Water on coated HfO₂: which way does the contact angle move, and how far?

SETTING AND QUESTION

A sessile water drop sits in vapour on a hydrophobic coat. Under the coat lies an HfO₂ film, and under the film a grounded flat electrode. A thin wire holds the drop at voltage V. I change one thing at a time:

(a) V rises by a factor 3/2, or changes sign.
(b) The oxide thickness is halved.
(c) The coat thickness is halved.
(d) The oxide permittivity grows without bound.
(e) The liquid surface tension is lowered.
(f) Positive charge is trapped at the coat/oxide interface.
(g) The drop volume is doubled, with the wire connected or removed.

For each change I want the sign and size of the shift in the apparent contact angle, first by reasoning, then by calculation.

My model: the water is a perfect conductor, both layers are linear insulators without leakage, the surface is smooth and free of hysteresis, and gravity and the wire's own capillary and electric energies are left out. V is measured from the potential at which the drop carries no charge on a stack free of trapped charge. Angles are measured through the liquid.

Base case: oxide thickness d₁ = 50 nm, coat thickness d₂ = 20 nm, V = 6 V. The material parameters are assumed: relative permittivities ε₁ = 20 (oxide) and ε₂ = 2 (coat), liquid–vapour tension γ = 0.07 N/m, Young angle θ_Y = 110°. All numbers below therefore belong to this model.

THE RESULT I WORK FROM

The displacement D is the same in both layers, so V = D(d₁/ε₁ + d₂/ε₂)/ε₀. I define

ℓ = d₁/ε₁ + d₂/ε₂,  C = ε₀/ℓ,

where C is the capacitance per area of the stack. Under a wetted area A the field energy is +CV²A/2. The battery has delivered the charge CVA at voltage V, so its energy has changed by −CV²A. The sum is −CV²A/2.

I take the limit in which the stack thickness over the base radius goes to zero, so the edge energy drops out. Up to a constant, the free energy at fixed voltage is

F = γA_lv + (γ_sl − γ_sv)A − CV²A/2,

with A_lv the liquid–vapour area. Young's law reads γ_sv − γ_sl = γ cos θ_Y.

Now the constraint of fixed volume. For a spherical cap of radius R, with c = cos θ,

A_lv = 2πR²(1 − c),  A = πR²(1 − c²),  Ω = πR³(1 − c)²(2 + c)/3.

Setting dΩ = 0 gives dR/R = (1 + c)dc/[(1 − c)(2 + c)]. I insert this into the two areas:

dA_lv = 2πR² c dc/(2 + c),
dA = 2πR² dc/(2 + c).

Hence dA_lv = cos θ dA, and

dF/dA = γ(cos θ − cos θ_Y) − CV²/2.

Since dA/dc > 0, this derivative rises with A, and its zero is a minimum:

cos θ(V) = cos θ_Y + η,  η = CV²/(2γ) = ε₀V²/(2γℓ).

This is the Young–Lippmann equation for the two-layer stack. It gives a partially wetting drop when the right-hand side lies between −1 and 1.

WHICH ANGLE IS THIS?

The cap angle θ(V) belongs to scales above the stack thickness. At the contact line itself I need a separate argument, at distances r far below the coat thickness.

Let the liquid meet the coat at a local angle θ_loc between 0 and π. The vapour then fills a wedge of opening α = π − θ_loc, and the coat fills a wedge of opening π. Relative to the liquid, the leading potential is

a r^ν sin(νφ) in the vapour,  b r^ν sin(νφ′) in the coat,

with φ and φ′ each measured from the adjoining liquid face. Continuity of the potential and of normal D on the bare coat surface gives

a sin(να) = b sin(νπ),  a cos(να) = −ε₂ b cos(νπ).

Eliminating a and b:

ε₂ sin(να) cos(νπ) + cos(να) sin(νπ) = 0.

For 0 < ν ≤ 1/2 the left side is positive. At ν = 1 it equals −ε₂ sin α, which is negative. So the lowest root lies between 1/2 and 1. For θ_loc = θ_Y and the assumed ε₂ it is ν = 0.646.

The field at the liquid surface varies as r^(ν−1) and the electric stress as r^(2ν−2). The stress integrated from the line out to r varies as r^(2ν−1), which vanishes as r → 0. Under the drop the stress is normal to the solid and has no component along it. The force balance along the solid, on a region shrinking to the line, therefore contains the three tensions alone, and θ_loc = θ_Y. The voltage bends the surface between the line and the cap. Everything I predict below concerns the cap angle.

BASE CASE

The oxide contributes d₁/ε₁ = 2.50 nm to ℓ and the coat d₂/ε₂ = 10 nm, so ℓ = 12.5 nm. The thinner layer holds the larger share. I call the shares

w₁ = (d₁/ε₁)/ℓ = 0.200,  w₂ = (d₂/ε₂)/ℓ = 0.800.

The electric term is CV²/2 = 0.0128 N/m, so η = 0.182. With cos θ_Y = −0.342 I get cos θ = −0.160 and θ = 99.2°. The voltage has lowered the angle by 10.8°, and the drop still stands above a right angle.

PREDICTIONS BY REASONING

(a) Voltage. η goes as V². A factor 3/2 in V is a factor 9/4 in η, so the angle falls. Reversing V leaves V² and the angle as they were.

(b) Oxide halved. A thinner oxide means a larger C and a smaller angle. But the oxide holds the share w₁ of ℓ, and halving it leaves ℓ(1 − w₁/2). The factor in η is 1/(1 − w₁/2) = 1.11. Doubling ε₁ would do the same, because the oxide enters through d₁/ε₁.

(c) Coat halved. The same argument with w₂ gives the factor 1/(1 − w₂/2) = 1.67. The sign is that of (b), and the effect is larger because w₂ > w₁.

(d) Oxide permittivity without bound. The oxide term vanishes and the coat term remains. The factor in η tends to 1/w₂ = 1.25. This is a ceiling: with this coat, no oxide permittivity gets past it. Since it lies below the factor in (c), halving the coat beats any improvement of the oxide permittivity.

(e) Lower surface tension. Here I have to say what stays fixed.

If θ_Y stays fixed, γ enters through η alone. Lower γ gives larger η, and the angle falls.

If γ_sv − γ_sl stays fixed, θ_Y moves as well. I then write the result as

cos θ = (γ_sv − γ_sl + CV²/2)/γ.

Lowering γ magnifies cos θ without changing its sign. In the base case cos θ is negative, so it becomes more negative and the angle rises. The two versions of the question have opposite answers.

The second version changes sign where the numerator vanishes, at

V₉₀ = √[2(γ_sl − γ_sv)/C],

the voltage at which the cap stands at a right angle. Above V₉₀ a lower γ reduces the angle. V₉₀ itself does not contain γ once the solid tensions are fixed.

(f) Trapped positive charge. Let it be weak enough that a drop at V > 0 still carries positive charge. It repels this charge, so the drop takes up less of it and the angle rises. At V < 0 it attracts the drop's charge and the angle falls. The symmetry under reversal of V is lost.

(g) Doubled volume. At fixed voltage the volume has dropped out of the result, so the angle stays. With the wire removed the charge Q is fixed. A larger drop spreads it over a larger base, the charge per area falls, the electric pull weakens and the angle rises towards θ_Y.

CALCULATION

(a) At 9 V, η = 0.410 and cos θ = 0.0678. The angle is 86.1°, a fall of 13.1° from the base case. The drop has crossed the right angle. At −6 V the angle is again 99.2°.

(b) With half the oxide, ℓ = 11.2 nm and θ = 98.0°, a fall of 1.2°.

(c) With half the coat, ℓ = 7.50 nm and θ = 92.2°, a fall of 7.0°.

(d) In the limit ε₁ → ∞, ℓ = 10 nm and θ = 96.6°, a fall of 2.6°. As predicted, this is less than in (c).

For small changes I differentiate cos θ = cos θ_Y + η, with θ_Y, γ and ε₂ held:

δθ = −(η/sin θ)(2 δV/V − w₁ δd₁/d₁ − w₂ δd₂/d₂ + w₁ δε₁/ε₁), in radians.

To first order, a 1% rise of one quantity at the base case gives

V: −0.211°
d₂: +0.085°
d₁: +0.021°
ε₁: −0.021°

(e) I lower γ to an assumed 0.05 N/m.

With θ_Y fixed, η grows by the factor 1.40 to 0.255, and θ = 95.0°, a fall of 4.2°.

With the solid tensions fixed, cos θ is multiplied by the same factor and becomes −0.224. The angle is θ = 102.9°, a rise of 3.7°.

The sign change sits at V₉₀ = 8.22 V. The base voltage lies below it and the raised voltage of (a) above it. At 9 V, with the solid tensions fixed, the same lowering of γ takes the angle from 86.1° to 84.6°, now a fall.

With the solid tensions fixed, the curve for the lower γ crosses the base curve at V₉₀, where both stand at a right angle. Plotted is the cap angle against voltage for γ = 0.07 N/m and for γ = 0.05 N/m under each of the two conditions, with d₁ = 50 nm, d₂ = 20 nm and the base permittivities held. With θ_Y fixed, the curve for the lower γ starts from the same angle as the base curve at V = 0 and lies below it at every other voltage shown.

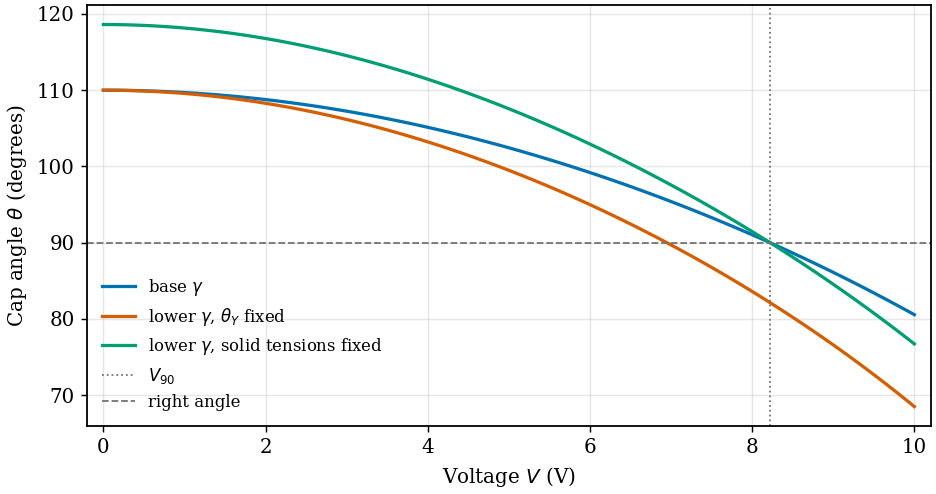

(f) Here I need the energy again. Let a uniform sheet charge σ > 0 lie at the coat/oxide interface, under the drop and beside it, and let θ_Y be unaffected. Write C₁ = ε₀ε₁/d₁ and C₂ = ε₀ε₂/d₂ for the two layers, and u for the interface potential under the drop. Gauss's law gives

σ = C₁u + C₂(u − V),  so u = (σ + C₂V)/(C₁ + C₂).

The charge per area on the liquid is

q = C₂(V − u) = C(V − V_t),  V_t = σ/C₁,

because C = C₁C₂/(C₁ + C₂). At fixed σ, the energy per area including the battery has the slope −q in V. At V = V_t the liquid is uncharged and the energy per area is σ²/(2C₁). Beside the drop, far from its edge, the field of σ runs to the grounded electrode and the energy per area is also σ²/(2C₁). This part cancels when the drop spreads. What remains is −C(V − V_t)²/2, so

cos θ = cos θ_Y + C(V − V_t)²/(2γ).

For an assumed 10¹² elementary charges per cm², V_t = 0.452 V. This lies below the base voltage, so the drop at V > 0 stays positive there, as the reasoning required. At +6 V the angle is 100.7°, a rise of 1.5°. At −6 V it is 97.5°, a fall of 1.7°. The two polarities now differ by 3.2°.

(g) With the wire connected, doubling the volume leaves θ = 99.2°.

With the wire removed at the base state, the battery does no work and the electric energy is Q²/(2CA). Its derivative with respect to A is −Q²/(2CA²) = −CV²/2, where V = Q/(CA) is the drop's present voltage. At the moment of disconnection this equals the fixed-voltage term, so removing the wire does not by itself move the angle.

Then I add uncharged liquid until the volume has doubled. Let s be the new wetted area over the old one. The charge per area falls by the factor 1/s, and

cos θ = cos θ_Y + η/s²,

with η the base value. The cap geometry supplies s. Its volume is πa³g(c) with base radius a and

g(c) = (1 − c)²(2 + c)/[3(1 − c²)^(3/2)],

so s = [2g(c₀)/g(c)]^(2/3), where c₀ is the base value of cos θ. At fixed volume A rises with c, as shown above, so s rises with c and η/s² falls. The left side of the angle equation rises with c, and there is one solution.

It is cos θ = −0.252, or θ = 104.6°, a rise of 5.4°. The wetted area has grown by the factor s = 1.43, and the drop's voltage has fallen from 6 V to 4.21 V.

ANSWERS SIDE BY SIDE

Base case: 99.2°
(a) V × 3/2: down to 86.1°; V reversed: unchanged
(b) Oxide halved: down to 98.0°
(c) Coat halved: down to 92.2°
(d) ε₁ → ∞: down to 96.6°
(e) γ lowered, θ_Y fixed: down to 95.0°; solid tensions fixed: up to 102.9°
(f) Positive trapped charge, V = +6 V: up to 100.7°; V = −6 V: down to 97.5°
(g) Volume doubled, V fixed: unchanged; Q fixed: up to 104.6°

Every sign agrees with the reasoning. Two of the changes, (e) and (g), have no definite answer until I state what is held fixed: θ_Y or the solid tensions in the first, voltage or charge in the second.